## Question

A glass carrier has parallel polishing scratches on one face, and I pull it in uniaxial tension parallel to that face. The normal to the scratches, measured in the plane of the face, makes an angle of 30° with the tension. At what stress does it break, and how much stronger is it than with the scratches square to the tension?

My model carrier has these assumed values:

| Quantity | Value |
|---|---|
| Thickness | 0.7 mm |
| Scratch depth $a$ | 5 µm |
| Young's modulus $E$ | 70 GPa |
| Poisson's ratio $\nu$ | 0.22 |
| Critical energy release rate $G_c$ | 8 J/m² |

## Answer

**It breaks at 199 MPa, which is 1.15 times the strength with the scratches square to the tension.**

**Model.** Treat each scratch as a long, sharp crack of uniform depth $a$, perpendicular to the face and isolated from its neighbours. The glass is isotropic and linear elastic. The depth is less than a hundredth of the thickness, so I model the carrier as a half-space. Fracture starts when the total energy release rate for growth in the crack's own plane reaches $G_c$.

**1. Resolve the stress.** Let $t$ be the angle between the scratch normal and the tension $s$, with $0\le t<90^\circ$. The crack plane carries the tractions

$$\sigma_n=s\cos^2 t,\qquad \tau=s\sin t\cos t .$$

The shear $\tau$ points along the scratch, parallel to the crack front, so it loads the crack in mode III. The remaining stress, $s\sin^2 t$ along the scratch, puts no traction on the crack plane.

**2. Find the stress intensities.** For uniform tension on an edge crack, the Wiener–Hopf solution for the half-plane gives

$$K_I=Y\sigma_n\sqrt{\pi a},\qquad Y=\exp\left[-\frac1\pi\int_0^\infty\frac{\ln\left(1-u^2/\sinh^2(\pi u/2)\right)}{1+u^2}\,du\right],$$

so $Y=$ 1.1215 and $Y^2=$ 1.258.

For mode III, reflect the half-space in its free face. This makes a full crack of length $2a$ under antiplane shear, and symmetry keeps the mirror plane free of traction. Hence

$$K_{III}=\tau\sqrt{\pi a}.$$

**3. Add the energy release rates.** Irwin's relation, with plane strain for mode I, gives

$$G=\frac{1-\nu^2}{E}K_I^2+\frac{1+\nu}{E}K_{III}^2 .$$

Insert the intensities and take out the common factor:

$$G=\frac{(1-\nu^2)Y^2\pi a s^2}{E}\left[\cos^4t+\frac{\sin^2t\cos^2t}{Y^2(1-\nu)}\right].$$

Setting $G=G_c$ yields

$$s(0)=\sqrt{\frac{EG_c}{(1-\nu^2)Y^2\pi a}},\qquad
\frac{s(t)}{s(0)}=\left[\cos^4t+\frac{\sin^2t\cos^2t}{Y^2(1-\nu)}\right]^{-1/2}.$$

**4. Put in the numbers.** Since 1 J/m² = 1 Pa·m, the quotient $EG_c/a$ has the unit Pa², and its root is a stress:

- $EG_c/a=$ 1.12 × 10¹⁷ Pa²
- $(1-\nu^2)Y^2\pi=$ 3.76
- $s(0)=$ 1.73 × 10⁸ Pa = 173 MPa

At $t=$ 30° the two terms in the bracket are

- opening: $\cos^4t=$ 0.562
- shear: $\sin^2t\cos^2t/[Y^2(1-\nu)]=$ 0.191

Their sum is 0.754, so $s(t)/s(0)=$ 1.15 and

$$s(t)=s(0)\,\frac{s(t)}{s(0)}=\text{199 MPa}.$$

**What the shear does.** Dropping the mode III term would give a ratio of $1/\cos^2t=$ 1.33, and so a strength of 230 MPa. The shear supplies part of the energy for fracture, so leaving it out overestimates the strength.

The plot below shows the breaking stress against the angle $t$, with and without the mode III term, for scratches 5 µm deep and the same assumed glass properties. Both curves start at $s(0)$ and rise as the scratches turn toward the tension, but the opening-only curve climbs faster, so its overestimate grows with the angle.

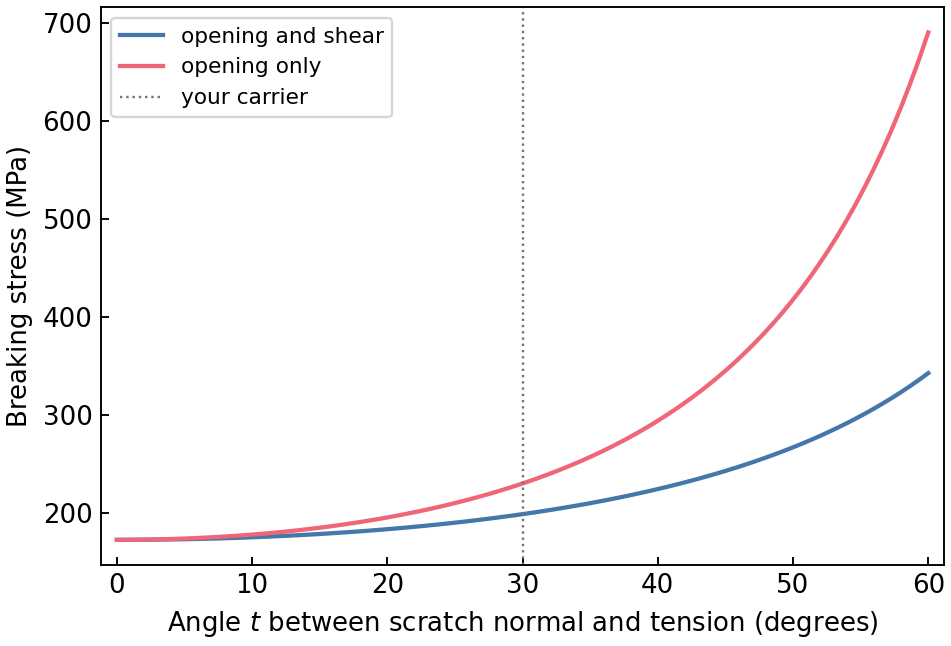

